\section*{Diamagnetism near gap closing and the beta function}

How does the susceptibility of a filled Dirac band respond to a change of its gap, of the field or of the band velocity? Answer each question before reading on.

\subsection*{The energy of the filled sea}

Use Heaviside--Lorentz units with $\hbar=c=1$, $e>0$ and $e^2=4\pi\alpha$. A Dirac particle of mass $m$ in a constant uniform field $B>0$ has levels $\pm E$ with $E^2=m^2+p^2+2neB$, where $p$ is the momentum along the field. Each level holds $eB/2\pi$ states per area, counted once for $n=0$ and twice for $n\ge1$.

The energy density $u$ is the sum of $-E$ per volume. To regularise it, replace $E$ by $-(4\pi)^{-1/2}\int_{s_0}^\infty ds\,s^{-3/2}\exp(-sE^2)$, which tends to $E$, apart from a constant, as $s_0\to0$. Integrating over $p$, summing over $n$ and subtracting the zero-field value gives
\begin{equation}\label{eq:sea}
u=\frac{1}{8\pi^2}\int_{s_0}^\infty\frac{ds}{s^3}\exp(-m^2s)\,(y\coth y-1),\qquad y=eBs .
\end{equation}

\paragraph{Predict.} Is the sea diamagnetic or paramagnetic?

Since $y\coth y$ increases with $y$, the magnetisation $M=-\partial u/\partial B$ is negative. The sea is diamagnetic, and $|M|$ grows as $m$ falls.

Set $s_0=\exp(-\gamma)/\Lambda^2$, with $\gamma$ Euler's constant, and assume $\Lambda^2\gg m^2,eB$. Separating the term $y^2/3$ gives
\begin{equation}\label{eq:split}
u=\frac{e^2B^2}{24\pi^2}\ln\frac{\Lambda^2}{m^2}-\mathcal L,
\end{equation}
\begin{equation}\label{eq:HE}
\mathcal L=-\frac{1}{8\pi^2}\int_0^\infty\frac{ds}{s^3}\exp(-m^2s)\left(y\coth y-1-\frac{y^2}{3}\right).
\end{equation}
In QED, charge renormalisation absorbs the first term of \eqref{eq:split}, and $\mathcal L$ is the one-loop effective Lagrangian.

\subsection*{The strong-field limit}

\paragraph{Predict.} How does $\mathcal L$ grow for $B\gg B_{\rm cr}=m^2/e$?

For $1/eB\ll s\ll1/m^2$ the subtracted $y^2/3$ dominates, so expect $+(e^2B^2/24\pi^2)\ln(B/B_{\rm cr})$. To find the accompanying constant, put $t=2y$ and $x=B_{\rm cr}/2B$, insert a factor $t^\epsilon$, and continue analytically the Hurwitz integral
\begin{equation}
\int_0^\infty\frac{t^{z-1}\exp(-xt)}{1-\exp(-t)}\,dt=\Gamma(z)\,\zeta(z,x).
\end{equation}
The poles cancel as $\epsilon\to0$, leaving $\mathcal L=(e^2B^2/24\pi^2)f(x)$ with
\begin{equation}\label{eq:f}
f(x)=12\zeta'(-1,x)-(6x^2-6x+1)\ln x+3x^2-1 ,
\end{equation}
where the prime means $\partial/\partial z$. As $x\to0$, $\zeta'(-1,x)\to\zeta'(-1)=-0.1654$, so
\begin{equation}\label{eq:strong}
\mathcal L\simeq\frac{e^2B^2}{24\pi^2}\left[\ln\frac{2eB}{m^2}+12\zeta'(-1)-1\right]
=\frac{\alpha B^2}{6\pi}\left[\ln\frac{B}{B_{\rm cr}}-\kappa\right],
\end{equation}
with $\kappa=1-\ln2-12\zeta'(-1)=2.292$.

\paragraph{Predict.} Does the beta function fix the coefficient of the logarithm?

The field-induced energy density is $-\mathcal L$, and the pressures along and across the field are $\mathcal L$ and $\mathcal L-B\,\partial_B\mathcal L$. For $m^2\ll eB$ the trace anomaly therefore reads
\begin{equation}
T^\mu{}_\mu=2B\,\partial_B\mathcal L-4\mathcal L=\frac{\beta}{e}B^2 ,
\end{equation}
where $\beta=de/d\ln\mu$ at renormalisation scale $\mu$. A term $CB^2\ln B$ then has $C=\beta/2e$, and the one-loop value $\beta=e^3/12\pi^2$ reproduces the coefficient in \eqref{eq:strong}.

A complex scalar has zero-point energy $+E$ and single levels with $2n+1$ in place of $2n$. This turns $y\coth y$ into $-y/(2\sinh y)$, whose $y^2$ coefficient is $1/12$ instead of $1/3$. Its $C$ and $\beta$ are four times smaller.

\subsection*{A model alloy}

Model a Bi--Sb alloy near gap closing by $N$ isotropic four-component Dirac valleys with bands $\pm\sqrt{\Delta^2+v^2\mathbf p^2}$. The electrons are noninteracting and minimally coupled, the temperature is zero, and the Fermi level lies in the gap $2\Delta$, which stands for the composition. The cutoff $\Lambda$ is now a fixed energy, so both terms of \eqref{eq:split} count.

Pass to SI units by replacing $m\to\Delta$ and $eB\to e\hbar v^2B$ and multiplying $u$ by $N/(\hbar v)^3$. Then $B_{\rm cr}=\Delta^2/e\hbar v^2$, and the susceptibility, defined as $\chi=\mu_0M/B$, is
\begin{equation}\label{eq:chi}
\chi=-\chi_0G,\qquad \chi_0=\frac{N\alpha v}{3\pi c},\qquad
G=\ln\frac{\Lambda^2}{\Delta^2}-f+\frac x2\frac{df}{dx}.
\end{equation}
By \eqref{eq:HE}, $f$ vanishes as $x^{-2}$ in weak fields; in strong fields \eqref{eq:strong} applies. Hence
\begin{equation}\label{eq:limits}
G\simeq\begin{cases}\ln(\Lambda^2/\Delta^2), & B\ll B_{\rm cr},\\[2pt]
\ln(\Lambda^2/e\hbar v^2B)+\kappa-\frac12, & B\gg B_{\rm cr}.\end{cases}
\end{equation}

Assume $N=3$, $v=5 \times 10^{5}$~m/s, $\Delta=2$~meV and $\Lambda=1$~eV; the numbers that follow are the model's. They give $B_{\rm cr}=0.0243$~T and $10^6\chi_0=3.87$. At $B_1=0.001$~T, \eqref{eq:chi} yields $10^6\chi=-48.2$, and at $B_2=5$~T it yields $10^6\chi=-34.3$.

\subsection*{Four changes}

\paragraph{Predict.} Use \eqref{eq:limits} to find the sign and size of the change $\delta\chi$ when you (a) halve the gap at $B_1$, (b) halve the gap at $B_2$, (c) double $B_2$, (d) double $v$ at $B_2$.

(a) The gap sets the lower end of the logarithm. Diamagnetism strengthens: $\delta\chi\simeq-\chi_0\ln4$.

(b) The gap has dropped out of $G$, so $\delta\chi\simeq0$. By \eqref{eq:sea}, the remainder is negative.

(c) The field shortens the logarithm: $\delta\chi\simeq+\chi_0\ln2$.

(d) The prefactor doubles while $G$ loses $\ln4$, so $\delta\chi\simeq-\chi_0(G-2\ln4)$. The strong-field value $G\simeq8.89$ exceeds $2\ln4$, so diamagnetism strengthens, by less than a factor of two.

Now calculate with the full expressions \eqref{eq:f} and \eqref{eq:chi}, using $\partial_x\zeta'(-1,x)=\ln\Gamma(x)+x-\frac12-\frac12\ln2\pi$.

\begin{center}
\begin{tabular}{lrr}
\hline
Change & Predicted $10^6\,\delta\chi$ & Calculated $10^6\,\delta\chi$\\
\hline
(a) $\Delta\to\Delta/2$ at $B_1$ & $-5.37$ & $-5.36$\\
(b) $\Delta\to\Delta/2$ at $B_2$ & $0$ & $-0.12$\\
(c) $B_2\to2B_2$ & $2.69$ & $2.61$\\
(d) $v\to2v$ at $B_2$ & $-23.72$ & $-23.79$\\
\hline
\end{tabular}
\end{center}

Predictions (a), (c) and (d) hold within five per cent. The strong field reduces the response to the gap to $2.3$ per cent of its value at $B_1$.

Halving the gap, as in (a) and (b), matters less as the field grows: the figure shows $\chi$ from \eqref{eq:chi} against $B$ for $\Delta=2$~meV and for half that value, with $N$, $v$ and $\Lambda$ held at their assumed values. In weak fields the two curves level off about $\chi_0\ln4$ apart. Well above $B_{\rm cr}$ both approach the strong-field line of \eqref{eq:limits}, which does not contain $\Delta$ and rises by $\chi_0\ln2$ for each doubling of the field, as in (c).

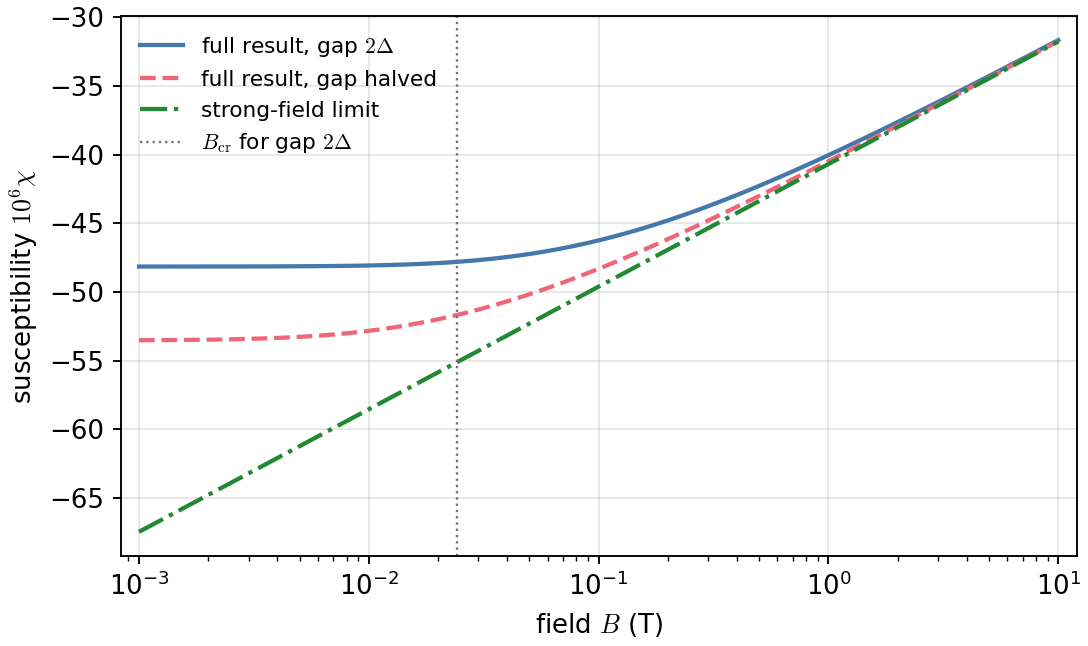

\paragraph{Predict.} Which of these responses depend on the assumed cutoff?

Doubling $\Lambda$ adds $\ln4$ to $G$. This cancels in (a), (b) and (c), and shifts the response (d) by $-\chi_0\ln4$. The strong-field slope $d\chi/d\ln B\simeq\chi_0$ contains neither $\Lambda$ nor $\Delta$: it is the QED ratio $\beta/e=\alpha/3\pi$ multiplied by $Nv/c$.